# Marginal notes on anisotropic vacancy correlation factors

## The statement and its terms

> **"A tracer on a primitive orthorhombic lattice has three correlation factors."**

Let the lattice have spacings $a_i$ and steps $\mathbf e_i$, with $i=1,2,3$. A vacancy exchanges with the atom on either neighbouring site along axis $i$ at the rate $w_i>0$. The tracer has the same exchange rates as the host atoms. Vacancies occupy a fraction $x_v$ of the sites, do not interact, and enter to first order in $x_v$.

Each neighbour site of the tracer is vacant with probability $x_v$, so the tracer jumps along $\pm i$ at the total rate $2x_vw_i$. If successive jumps were independent, its diffusivity would be $x_vw_ia_i^2$. The correlation factor $f_i$ is defined by

$$D_i=x_v\,w_i\,a_i^2\,f_i .$$

The result to be derived is

$$f_i=\frac{1+t_i}{1-t_i},\qquad t_i=-w_i\left\langle\frac{1-\cos 2k_i}{2\sum_j w_j(1-\cos k_j)}\right\rangle ,$$

where the brackets denote the mean over $-\pi<k_1,k_2,k_3<\pi$, with dimensionless $k_j$. The spacings $a_i$ do not enter $f_i$. In the tetragonal case $w_1=w_2=w_a$ and $w_3=w_c$.

> **"Sublattice jumps in L1₀ TiAl."**

Take a single-crystalline gate-metal film of L1₀ TiAl. Its two-atom tetragonal cell holds one Ti and one Al atom, so the Ti sites alone form a primitive tetragonal lattice, stacked in layers along $c$. The model lets a Ti vacancy exchange with Ti atoms only, at the rate $w_a$ within a layer and $w_c$ between successive Ti layers.

## First derivation: following the vacancy back to the tracer

> **"Sum the geometric series."**

Let $s_m=+1,-1$ or $0$ according to whether tracer jump $m$ goes along $+i$, along $-i$ or along another axis. After a jump along $+i$ the vacancy sits at $-\mathbf e_i$ relative to the tracer. Define $t_i$ as the probability that this vacancy next moves the tracer along $+i$, minus the probability that it next moves it along $-i$.

After a jump along another axis, the vacancy lies in the mirror plane through the tracer perpendicular to $i$. The next jump then has zero mean component along $i$. A jump caused by a fresh vacancy also has zero mean component, by the same reflection. In every case the mean of $s_{m+1}$, given the state after jump $m$, is $t_is_m$. Repeating the step gives

$$\langle s_ms_{m+n}\rangle=t_i^{\,n}\langle s_m^2\rangle .$$

The mean square displacement contains each pair of jumps twice. For many jumps and $|t_i|<1$, its ratio to the uncorrelated value is

$$f_i=1+2\sum_{n=1}^{\infty}t_i^{\,n}=\frac{1+t_i}{1-t_i}.$$

> **"The return probabilities follow from the lattice Green function."**

The vacancy's walk ends when it exchanges with the tracer, whereas a free walk would continue through the origin. Reflection removes this difference.

Let $T(\mathbf r|\mathbf s)$ be the mean time a vacancy starting at $\mathbf s$ spends at $\mathbf r$ before it exchanges with the tracer. The exchange takes place from $\pm\mathbf e_i$ with probability $w_iT(\pm\mathbf e_i|-\mathbf e_i)$, so

$$t_i=w_i\left[T(\mathbf e_i|-\mathbf e_i)-T(-\mathbf e_i|-\mathbf e_i)\right].$$

Define $u(\mathbf r)=T(\mathbf r|-\mathbf e_i)-T(\mathbf r|\mathbf e_i)$. Reflection gives $T(-\mathbf e_i|\mathbf e_i)=T(\mathbf e_i|-\mathbf e_i)$, and therefore $t_i=-w_iu(-\mathbf e_i)$. With

$$(Lu)(\mathbf r)=\sum_jw_j\left[u(\mathbf r+\mathbf e_j)+u(\mathbf r-\mathbf e_j)-2u(\mathbf r)\right]$$

and $u(0)=0$, the balance of mean times at every site other than the origin is

$$-(Lu)(\mathbf r)=\delta_{\mathbf r,-\mathbf e_i}-\delta_{\mathbf r,\mathbf e_i}.$$

Since $u$ is odd in the coordinate along $i$, both sides also vanish at the origin. The equation thus holds on the whole lattice, as if the walk were free. Its solution that vanishes at infinity is

$$u(\mathbf r)=\left\langle\frac{e^{i\mathbf k\cdot(\mathbf r+\mathbf e_i)}-e^{i\mathbf k\cdot(\mathbf r-\mathbf e_i)}}{2\sum_jw_j(1-\cos k_j)}\right\rangle ,$$

where the $i$ in the exponent's prefactor is the imaginary unit. At $\mathbf r=-\mathbf e_i$ the numerator is $1-e^{-2ik_i}$. Its sine part averages to zero, which leaves the stated zone average for $t_i$.

> **"One of the three integrals is elementary."**

Define

$$\varepsilon_i=\sum_{j\ne i}\frac{w_j}{w_i}(1-\cos k_j),\qquad b=1+\varepsilon_i .$$

Since $1-\cos 2k=2\sin^2k$, the average over $k_i$ has the integrand

$$\frac{\sin^2k}{b-\cos k}=b+\cos k-\frac{b^2-1}{b-\cos k}.$$

The mean of $1/(b-\cos k)$ over a period is $1/\sqrt{b^2-1}$ for $b>1$. Hence

$$t_i=-\Lambda_i,\qquad \Lambda_i=\langle\lambda(\varepsilon_i)\rangle_\perp,$$

$$\lambda(\varepsilon)=1+\varepsilon-\sqrt{\varepsilon(2+\varepsilon)}=\frac{1}{1+\varepsilon+\sqrt{\varepsilon(2+\varepsilon)}} ,$$

with the remaining average over the two transverse components. Because $0<\lambda<1$ for $\varepsilon>0$, it follows that $-1<t_i<0$. The geometric series converges, and $0<f_i<1$.

## Second derivation: pulling the tracer

> **"The same factor appears in the mobility."**

This route counts no returns. A weak constant force $F$ along $+i$ acts on the tracer alone. With $\phi=Fa_i/(k_BT)$, and with the work divided equally between the forward and backward barriers, the tracer's exchange rates along $\pm i$ are $w_i(1\pm\phi/2)$ to first order.

Write the steady vacancy occupation at $\mathbf r$, relative to the tracer, as $x_v[1+\phi g(\mathbf r)]$. Reversing the force is equivalent to reflecting the system, so $g$ is odd along $i$. Let $g_+=g(\mathbf e_i)=-g(-\mathbf e_i)$. The drift velocity is

$$v=a_iw_ix_v\left[\left(1+\tfrac{\phi}{2}\right)(1+\phi g_+)-\left(1-\tfrac{\phi}{2}\right)(1-\phi g_+)\right].$$

To first order, $v=a_iw_ix_v\phi(1+2g_+)$. The Einstein relation $v=D_iF/(k_BT)=D_i\phi/a_i$ then gives

$$f_i=1+2g_+ .$$

> **"The steady state fixes the vacancy deficit."**

When the tracer exchanges with a vacancy at $\mathbf e_i$, that vacancy reappears at $-\mathbf e_i$ relative to the tracer. The steady balance at $\mathbf e_i$ is therefore

$$\sum_{\mathbf r'\ne0}w(\mathbf r')\left[g(\mathbf r')-g_+\right]+w_i(-2g_+-1)=0 ,$$

where $\mathbf r'$ runs over the neighbours of $\mathbf e_i$ other than the tracer site, and $w(\mathbf r')$ is the rate on the connecting bond. The term $-1$ comes from the biased exchange rates.

Set $g(0)=0$ and restore the missing bond, which contributes $-w_ig_+$. The balance becomes

$$(Lg)(\mathbf e_i)=w_i(1+2g_+)-w_ig_+=w_i(1+g_+).$$

The opposite value holds at $-\mathbf e_i$. At the tracer's other neighbours $g=0$ by oddness, so their exchanges with the tracer add no source. At all remaining sites $Lg=0$.

> **"Solve layer by layer."**

Number the lattice planes perpendicular to $i$ by $n$, with the tracer in plane $n=0$. Let $h_n$ be the transverse Fourier transform of $g$ in plane $n$. For $n\ge1$,

$$h_{n+1}+h_{n-1}-2(1+\varepsilon_i)h_n=(1+g_+)\,\delta_{n,1},\qquad h_0=0 .$$

Beyond the first plane the decaying solution is $h_n=h_1\lambda^{n-1}$, where $\lambda$ is the smaller root of $\lambda+1/\lambda=2(1+\varepsilon_i)$. This is the function $\lambda(\varepsilon_i)$ given above. At $n=1$,

$$\left(\lambda-\lambda-\frac1\lambda\right)h_1=1+g_+,\qquad h_1=-\lambda(1+g_+).$$

The inverse transform at the site $\mathbf e_i$ is the transverse average of $h_1$:

$$g_+=-(1+g_+)\Lambda_i,\qquad g_+=-\frac{\Lambda_i}{1+\Lambda_i}.$$

Therefore

$$f_i=1+2g_+=\frac{1-\Lambda_i}{1+\Lambda_i}.$$

With $t_i=-\Lambda_i$, this is the result of the first derivation. The correlation now appears as a vacancy deficit ahead of the pulled tracer, since $g_+<0$.

## Notes on the tetragonal limits

> **"For $w_c/w_a\to0$, the in-plane factor is $1/(\pi-1)$."**

Take the limit with $w_c$ positive throughout. For a jump axis in the layer, $\varepsilon_a\to1-\cos k$, where $k$ belongs to the other in-plane axis. Since $0\le\lambda\le1$, bounded convergence permits the limit inside the average:

$$\Lambda_a\to2-\frac1\pi\int_0^\pi\sqrt{(1-\cos k)(3-\cos k)}\,dk .$$

Substitute $1+\cos k=4\sin^2\theta$. The integral becomes

$$\int_0^{\pi/4}8\cos^2\theta\,d\theta=\pi+2 .$$

Thus $\Lambda_a\to1-2/\pi$, and

$$f_a\to\frac{2/\pi}{2-2/\pi}=\frac1{\pi-1}.$$

The value is 0.4669. For a jump along $c$, $\varepsilon_c=(w_a/w_c)(2-\cos k_1-\cos k_2)$ diverges except at $k_1=k_2=0$. Hence $\Lambda_c\to0$ and $f_c\to1$.

> **"For $w_a/w_c\to0$, the factor along $c$ vanishes as a square root."**

Let $q=w_a/w_c$ and $s=2-\cos k_1-\cos k_2$, so that $\varepsilon_c=qs$. Then

$$\frac{1-\Lambda_c}{\sqrt q}=\left\langle\sqrt{s(2+qs)}-\sqrt q\,s\right\rangle_\perp\to\left\langle\sqrt{2s}\right\rangle_\perp .$$

The denominator $1+\Lambda_c$ tends to 2. Therefore

$$\frac{f_c}{\sqrt{w_a/w_c}}\to C,\qquad C=\left\langle\sqrt{s/2}\right\rangle_\perp .$$

The coefficient $C$ is 0.9581. For an in-plane jump, $\varepsilon_a$ contains the term $(w_c/w_a)(1-\cos k_3)$, which diverges except at $k_3=0$. Hence $\Lambda_a\to0$ and $f_a\to1$.

The rate ratio $w_c/w_a$ is the only parameter of the two tetragonal correlation factors, which are plotted against it on a logarithmic axis. As the ratio grows, $f_a$ rises from near its layer limit $1/(\pi-1)$, marked by the horizontal line, towards 1, while $f_c$ falls from near 1 towards 0. The curves cross at $w_c=w_a$.

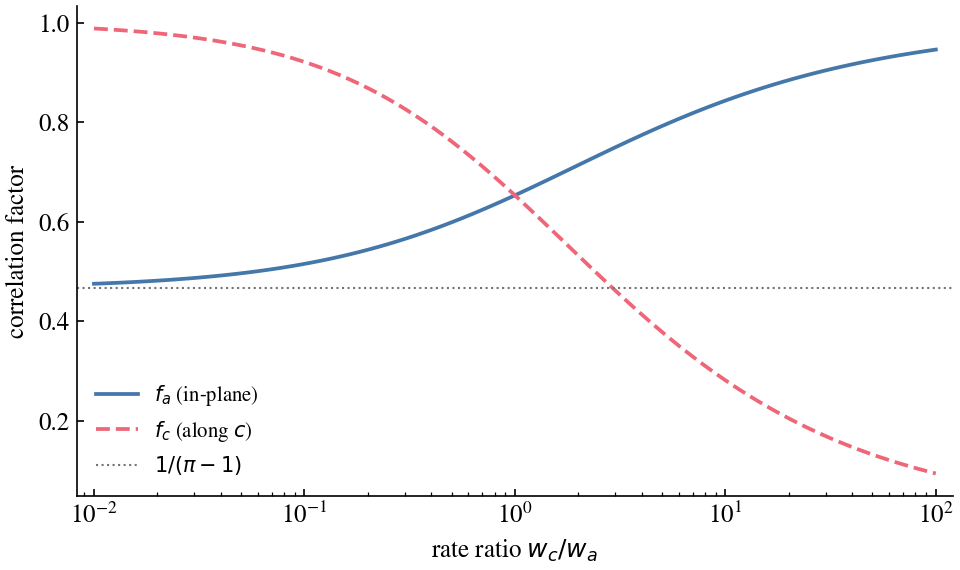

> **"Which factor is larger?"**

The function $\lambda(\varepsilon)$ decreases with $\varepsilon$. Increasing $w_c/w_a$ therefore raises $f_a$ and lowers $f_c$. The two are equal at $w_c=w_a$, so $f_c>f_a$ whenever $w_c<w_a$. The transverse integrals give the following values.

| $w_c/w_a$ | $f_a$ | $f_c$ | $f_c/f_a$ |
|---|---:|---:|---:|
| 1/10 | 0.5154 | 0.9209 | 1.787 |
| 1 | 0.6531 | 0.6531 | 1.000 |
| 10 | 0.8432 | 0.2817 | 0.3341 |

> **"Put the factors into the TiAl model."**

The compiled in-plane constant of the two-atom cell is 2.8263 Å (Zope 2003), and the film is given this value. The model further uses an assumed vacancy fraction of 10⁻⁵ on the Ti sublattice, an assumed in-layer rate $w_a$ of 10⁶ s⁻¹ and an assumed interlayer rate $w_c$ of 10⁵ s⁻¹.

The first row of the table applies. The model's in-plane tracer diffusivity is

$$D_a=x_vw_aa^2f_a ,$$

which equals 4.12 × 10⁻¹⁹ m²/s. For the perpendicular direction,

$$\frac{D_c}{D_a}=\frac{w_cc^2}{w_aa^2}\,\frac{f_c}{f_a}.$$

Correlation multiplies the uncorrelated ratio $D_c/D_a$ by 1.79. This multiplier needs no value of $c$.

## What each route assumes

**Both routes** assume a primitive orthorhombic lattice of equivalent sites, nearest-neighbour exchanges along its three axes, positive rates, independent vacancies at first order in $x_v$, and equal exchange rates for tracer and host. They also assume that the disturbance around the tracer vanishes at infinity.

**The first route** assumes that, after an exchange, the vacancy's position relative to the tracer is the whole memory of the past. It uses reflection symmetry and a long sequence of tracer jumps. It requires neither a force nor a temperature.

**The second route** assumes thermal equilibrium before the force is applied, a response linear in the force, a force that acts on the tracer alone, and the Einstein relation. It uses a steady vacancy distribution in place of a sequence of returns.